# Separating oxide charge from interface states after stress

When a silicon transistor ages under bias and heat, its threshold voltage drifts, and an engineer wants to know what kind of damage is responsible. Positive charge fixed in the oxide and charge held by interface states both move the threshold, but they may respond differently to later treatment. Radiation-damage studies in the 1980s made a third gate voltage useful: the one at which the surface Fermi level passes the intrinsic level, near midgap. The calculation below shows why two thresholds may not be enough.

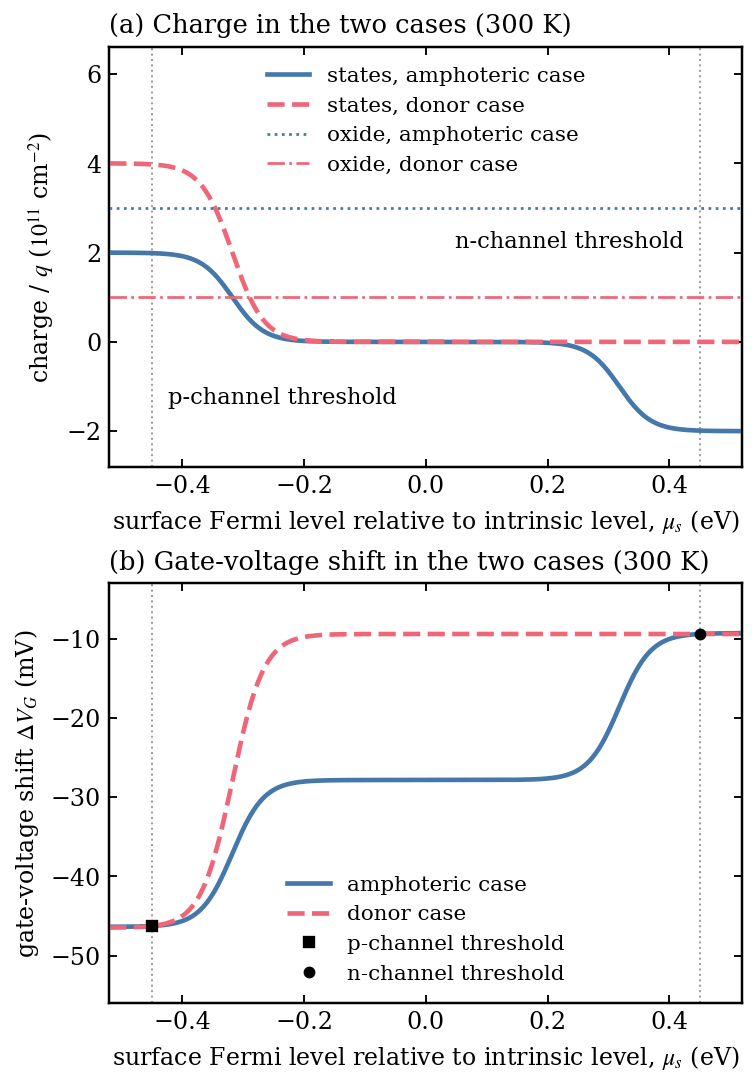

The model is a 2 nm oxide on silicon at 300 K, with all damage charge treated as a uniform sheet at the interface. The horizontal axis, $\mu_s$, is the surface Fermi level measured from the intrinsic level. The shift $\Delta V_G$ compares gate voltages before and after stress at the same $\mu_s$.

Two explanations compete. In the amphoteric case, each interface state can be positive, neutral or negative. In the donor case, it can only be positive or neutral. The amounts of damage have been chosen so that both curves in panel (b) pass through the black square and the black circle. Someone who measures only the p-channel and n-channel thresholds therefore cannot choose between them, although panel (a) shows three times as much oxide charge in one case as in the other.

## Where to measure

Look at $\mu_s = 0$ in panel (b). The dashed curve has already reached the height of the circle, while the solid curve rests on a plateau midway between the two markers. The states are neutral here in both cases, so this shift reports the oxide charge alone.

The scale can be checked between the panels. A charge density of $10^{11}\,q\ \mathrm{cm^{-2}}$ shifts the gate voltage by 9.3 mV, because

$$\Delta V_G=-\frac{Q}{C_\mathrm{ox}},$$

where $Q$ is the damage charge per area and $C_\mathrm{ox}$ the oxide capacitance per area. The two horizontal oxide lines in panel (a) are two such units apart. That predicts a separation of about 19 mV at midgap, which you can compare with the gap between the curves.

Now set the precision. If each gate voltage is known to 2 mV, the difference between the readings before and after stress has an uncertainty of $\sqrt{2}\times2\approx3$ mV, for independent errors. The separation is about six times larger.

Midgap is also forgiving about position. Both curves are flat there, so an error of 0.1 eV in $\mu_s$ hardly matters. On the steep part of the dashed curve, near $-0.3$ eV, an error of only 0.01 eV would cost 3 to 4 mV.

## A measurement plan

1. **Find midgap before stress.** Record the high-frequency capacitance against gate voltage. From the doping, calculate the capacitance at which $\mu_s=0$. The test signal must be too fast for the interface states to follow, while the gate sweep must be slow enough for them to reach equilibrium.

2. **Repeat after stress.** Find the gate voltage that restores the same capacitance. Do this in both transistor types. If their damage is really the same, their midgap shifts should agree.

3. **Go to n-channel threshold, then return to midgap.** In n-channel inversion, electrons may tunnel into the oxide and neutralize some of its positive charge. That would raise $\Delta V_G$ on the right of the figure, just as negative interface states do. If the midgap shift comes back unchanged, lasting loss of oxide charge is excluded; a loss that recovers before the second reading is not.

The millivolt values are for planning, not for fitting a real device. In so thin an oxide, the charges are separate points rather than a smooth sheet, and this weakens the contrast between the two thresholds.

## What the result would decide

A midgap shift at the dashed level would count against the amphoteric case as drawn. A shift at the solid level would rule out the donor case as drawn, but it would not yet prove that any state becomes negative.

The reason is that the shape of the curve records *changes* in charge. Imagine the smaller oxide charge together with two equal groups of donors, one with its level in the lower half of the gap and one in the upper half. Going from left to right, the total charge would fall from 5 to 3 to 1, in the units of panel (a). The amphoteric case gives the same sequence: $3+2$, $3+0$, $3-2$.

A further experiment could separate these two. Find a treatment that removes the oxide charge but leaves the interface states. Its selectivity can be checked in the data: the whole curve of $\Delta V_G$ should move upward without changing the heights of its steps.

Once all the oxide charge is gone, donors of either kind are neutral at n-channel threshold, and that threshold returns to its value before stress. Amphoteric states are negative there, so the threshold ends almost 20 mV *above* its original value. Removing one kind of damage would then expose the other, with the opposite sign.